\section*{Precursor utilisation in pulsed-pressure CVD: the assumption of a well-mixed gas}

\textbf{Question.} A pulse of tetraethoxysilane (TEOS) deposits silicon dioxide in a reactor of volume $V$ and depositing area $A$. (a) Derive the fraction $\eta(t)$ of the pulse deposited by time $t$ in a well-mixed gas, and identify the step that uses mixing. (b) Replace perfect mixing by diffusion between parallel plates and find the first correction. (c) Find the final utilisation in closed form and bound the correction. (d) Evaluate the correction for a model TEOS reactor.

\textbf{Premises.} The reactor is isothermal. At $t=0$ an instantaneous pulse places $N_0$ molecules in it at uniform number density $c_0=N_0/V$. The precursor is dilute in a carrier gas of constant pressure and does not react in the gas. The pump removes it at the rate $c/\tau$ per unit volume at every point, where $c$ is the local density. The walls consume the flux $k_s c_w$, where $c_w$ is the density next to the wall and $k_s$ is constant. Each consumed molecule leaves one SiO$_2$ unit. We write
\begin{equation}
k=\frac{k_sA}{V},\qquad \lambda=k+\frac1\tau,\qquad K=k\tau .
\end{equation}

\subsection*{(a) Where the assumption enters}

The number $N$ of molecules in the gas and the deposited fraction obey
\begin{equation}\label{eq:balance}
\frac{dN}{dt}=-k_sA\,c_w-\frac{N}{\tau},\qquad
\frac{d\eta}{dt}=\frac{k_sA\,c_w}{N_0}.
\end{equation}
These balances hold with or without mixing, but they contain the unknown $c_w$. The well-mixed assumption closes them by setting $c_w=N/V$: the wall sees the mean density. Then $N=N_0e^{-\lambda t}$, and integration of the second equation gives $\eta=F(k,t)$, with
\begin{equation}\label{eq:mixed}
F(k,t)=\frac{k}{k+1/\tau}\left[1-e^{-(k+1/\tau)t}\right],\qquad
\eta_0\equiv F(k,\infty)=\frac{K}{1+K}.
\end{equation}

\subsection*{(b) First correction}

Let the gas fill the gap $-L<x<L$ between two depositing plates, each of area $A/2$, so that $V/A=L$ and $k=k_s/L$. Take $c$ to depend on $x$ and $t$, and let it obey Fick's law with a constant diffusion coefficient $D$. By symmetry it suffices to treat $0<x<L$:
\begin{equation}\label{eq:pde}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-\frac{c}{\tau},\qquad
\left.\frac{\partial c}{\partial x}\right|_{0}=0,\qquad
-D\left.\frac{\partial c}{\partial x}\right|_{L}=k_s\,c(L,t).
\end{equation}
The new parameter is the Damk\"ohler number
\begin{equation}
\mathrm{Da}=\frac{k_sL}{D}=k\,\frac{L^2}{D},
\end{equation}
the ratio of the diffusion time $L^2/D$ to the deposition time $1/k$. We expand in $\mathrm{Da}$ at fixed $k$ and $\tau$.

Separation of variables gives the modes $\cos(\beta_jx/L)\,e^{-(k_j+1/\tau)t}$, $j=0,1,2,\dots$, where the wall condition requires
\begin{equation}\label{eq:roots}
\beta_j\tan\beta_j=\mathrm{Da},\qquad
k_j=\frac{D\beta_j^2}{L^2}=k\,\frac{\beta_j^2}{\mathrm{Da}},
\end{equation}
with $j\pi<\beta_j<j\pi+\pi/2$. By the Sturm--Liouville theorem these cosines are orthogonal and complete. Expanding the uniform initial density in them and averaging over the gap, with $y=x/L$, gives
\begin{equation}\label{eq:N}
\frac{N}{N_0}=\sum_j w_j\,e^{-(k_j+1/\tau)t},
\end{equation}
\begin{equation}
w_j=\frac{\left(\int_0^1\cos\beta_jy\,dy\right)^2}{\int_0^1\cos^2\beta_jy\,dy}
=\frac{2\sin^2\beta_j}{\beta_j(\beta_j+\sin\beta_j\cos\beta_j)} .
\end{equation}
The weights are positive, and Eq.~\eqref{eq:N} at $t=0$ shows that they sum to 1. Equation~\eqref{eq:balance} implies $\eta=1-N/N_0-\int_0^tN\,dt'/(N_0\tau)$. Inserting Eq.~\eqref{eq:N} term by term yields
\begin{equation}\label{eq:sum}
\eta(t)=\sum_j w_j\,F(k_j,t).
\end{equation}
Each mode thus behaves as a well-mixed reactor with its own deposition rate $k_j$.

For the lowest mode, $\beta\tan\beta=\beta^2+\beta^4/3+\dots$ inverts to $\beta_0^2=\mathrm{Da}-\mathrm{Da}^2/3+\dots$, and the weight expands as $w_0=1-\beta_0^4/45+\dots$. Hence
\begin{equation}\label{eq:k0}
k_0=k\left[1-\frac{\mathrm{Da}}{3}+O(\mathrm{Da}^2)\right],\qquad
w_0=1-\frac{\mathrm{Da}^2}{45}+O(\mathrm{Da}^3).
\end{equation}
In this mode the ratio of wall density to mean density is $\beta_0\cot\beta_0=k_0/k$. The deposition rate falls because the gas at the wall is depleted, to first order by the fraction $\mathrm{Da}/3$.

Since $0\le F\le1$, Eq.~\eqref{eq:sum} gives $|\eta(t)-F(k_0,t)|\le1-w_0$ at every $t$. The higher modes therefore enter at second order, and the first correction is $-(\mathrm{Da}/3)\,k\,\partial F/\partial k$. Differentiation of Eq.~\eqref{eq:mixed} gives
\begin{equation}
k\frac{\partial F}{\partial k}=F(k,t)\left[\frac{1}{1+K}+\frac{kt}{e^{\lambda t}-1}\right],
\end{equation}
so that
\begin{equation}\label{eq:first}
\boxed{\;\eta(t)=F(k,t)\left\{1-\frac{\mathrm{Da}}{3}\left[\frac{1}{1+K}+\frac{kt}{e^{\lambda t}-1}\right]\right\}+O(\mathrm{Da}^2)\;}
\end{equation}
for $\mathrm{Da}\ll1$. The remainder is an absolute error in $\eta$. As $t\to\infty$ the second term in the square bracket vanishes, and the final utilisation is
\begin{equation}\label{eq:eps}
\eta_\infty=\eta_0(1-\epsilon)+O(\mathrm{Da}^2),\qquad
\epsilon=\frac{\mathrm{Da}}{3(1+K)} .
\end{equation}
The relative reduction $\epsilon$ is the wall depletion $\mathrm{Da}/3$ multiplied by the pumped fraction $1-\eta_0=1/(1+K)$. Slower deposition costs precursor to the extent that the pump competes for it.

\subsection*{(c) Closed form and bound}

Define $C(x)=\int_0^\infty c\,dt$. Integrating Eq.~\eqref{eq:pde} over time gives $DC''-C/\tau=-c_0$, with the same boundary conditions. With $\phi=L/\sqrt{D\tau}$, so that $\mathrm{Da}=K\phi^2$, the solution is
\begin{equation}
C(x)=c_0\tau\left[1-\frac{\mathrm{Da}\,\cosh(\phi x/L)}{\phi\sinh\phi+\mathrm{Da}\,\cosh\phi}\right].
\end{equation}
By Eq.~\eqref{eq:balance}, $\eta_\infty=kC(L)/c_0$, which gives for any $\mathrm{Da}$
\begin{equation}\label{eq:closed}
\eta_\infty=\frac{K}{1+K\phi\coth\phi},\qquad\text{or}\qquad
\frac{1}{\eta_\infty}=\frac{1}{\eta_0}+(\phi\coth\phi-1).
\end{equation}
For small $\phi$ the last bracket is $\phi^2/3+O(\phi^4)$. Because $\eta_0\phi^2/3=\epsilon$, this reproduces Eq.~\eqref{eq:eps}.

The partial-fraction expansion of the hyperbolic cotangent, together with $\sum_{n\ge1}n^{-2}=\pi^2/6$, gives
\begin{equation}
0<\phi\coth\phi-1=\sum_{n=1}^\infty\frac{2\phi^2}{\phi^2+n^2\pi^2}<\frac{\phi^2}{3}.
\end{equation}
Therefore $1<\eta_0/\eta_\infty<1+\epsilon$, and the relative reduction $\Delta=1-\eta_\infty/\eta_0$ satisfies
\begin{equation}\label{eq:bound}
0<\Delta<\frac{\epsilon}{1+\epsilon}<\epsilon .
\end{equation}
Under the stated premises the well-mixed formula overestimates the final utilisation, and the first correction overestimates the reduction, at every $\mathrm{Da}$. For $k_s\to\infty$, Eq.~\eqref{eq:mixed} gives $\eta_0\to1$, whereas Eq.~\eqref{eq:closed} gives the diffusion-limited value $\tanh\phi/\phi<1$.

\subsection*{(d) Size for TEOS pulses}

Take $T$ = 950 K, a half-gap $L$ = 2 cm, a pumping time $\tau$ = 0.5 s and the TEOS molecular mass $m$ = 208.33 amu. Assume a reaction probability per wall collision $\gamma$ = 0.001 and a diffusion coefficient $D$ = 100 cm$^2$/s. These two values are model parameters, and the results below belong to the model.

For $\gamma\ll1$ the gas at the wall is taken as Maxwellian, with impingement flux $c_w\bar v/4$, so
\begin{equation}
k_s=\frac{\gamma\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .
\end{equation}
This gives $\bar v$ = 311 m/s, $k_s$ = 7.77 cm/s and $k$ = 3.88 s$^{-1}$. The dimensionless groups are $K$ = 1.94, $\mathrm{Da}$ = 0.155 and $\phi$ = 0.283. Equation~\eqref{eq:roots} gives $k_0/k$ = 0.9503, against the first-order value 0.9482. The higher modes together carry 0.050\,\% of the weight.

At $t$ = 0.2 s the well-mixed fraction is 0.4566. Equation~\eqref{eq:first} lowers it by 3.55\,\% of its value, to 0.4404; the first five modes of Eq.~\eqref{eq:sum} give 0.4410.

The table gives the final utilisation for this half-gap and two others, at the same $k_s$, $D$ and $\tau$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$L$ (cm) & $\mathrm{Da}$ & $\eta_0$ & $\eta_0(1-\epsilon)$ & $\eta_\infty$, Eq.~\eqref{eq:closed} & $\epsilon$ (\%) & $\Delta$ (\%)\\
\hline
1 & 0.0777 & 0.7953 & 0.7910 & 0.7911 & 0.530 & 0.527\\
2 & 0.155 & 0.6601 & 0.6485 & 0.6487 & 1.76 & 1.72\\
5 & 0.388 & 0.4372 & 0.4053 & 0.4084 & 7.29 & 6.59\\
\hline
\end{tabular}
\end{center}

Since $\epsilon=k_sL^2/[3D(L+k_s\tau)]$ increases with $L$, Eq.~\eqref{eq:bound} guarantees $\Delta<\delta$ for a chosen tolerance $\delta$ whenever
\begin{equation}
L\le L_\delta=\frac{3D\delta+\sqrt{9D^2\delta^2+12D\delta\,k_s^2\tau}}{2k_s}.
\end{equation}
For $\delta$ = 1\,\% this gives $L_\delta$ = 1.43 cm. The reactor with $L$ = 2 cm lies outside this range: finite diffusion lowers its final utilisation by 1.76\,\% of the well-mixed value at first order, and by 1.72\,\% according to the closed form.

How fast does the error of the well-mixed formula grow as the gap widens? The figure shows the reduction $\Delta$ from the closed form, the bound $\epsilon/(1+\epsilon)$ and the first correction $\epsilon$ against $L$, at fixed $k_s$ = 7.77 cm/s, $D$ = 100 cm$^2$/s and $\tau$ = 0.5 s. The three curves nearly coincide where they cross the tolerance $\delta$ = 1\,\%, near $L_\delta$ = 1.43 cm; in wider gaps they rise and separate, with $\Delta$ always the lowest, so the first correction overestimates the reduction more and more.

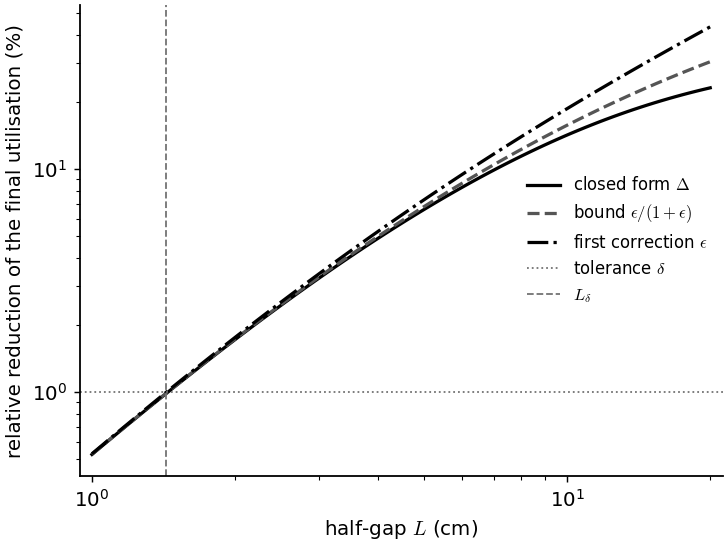

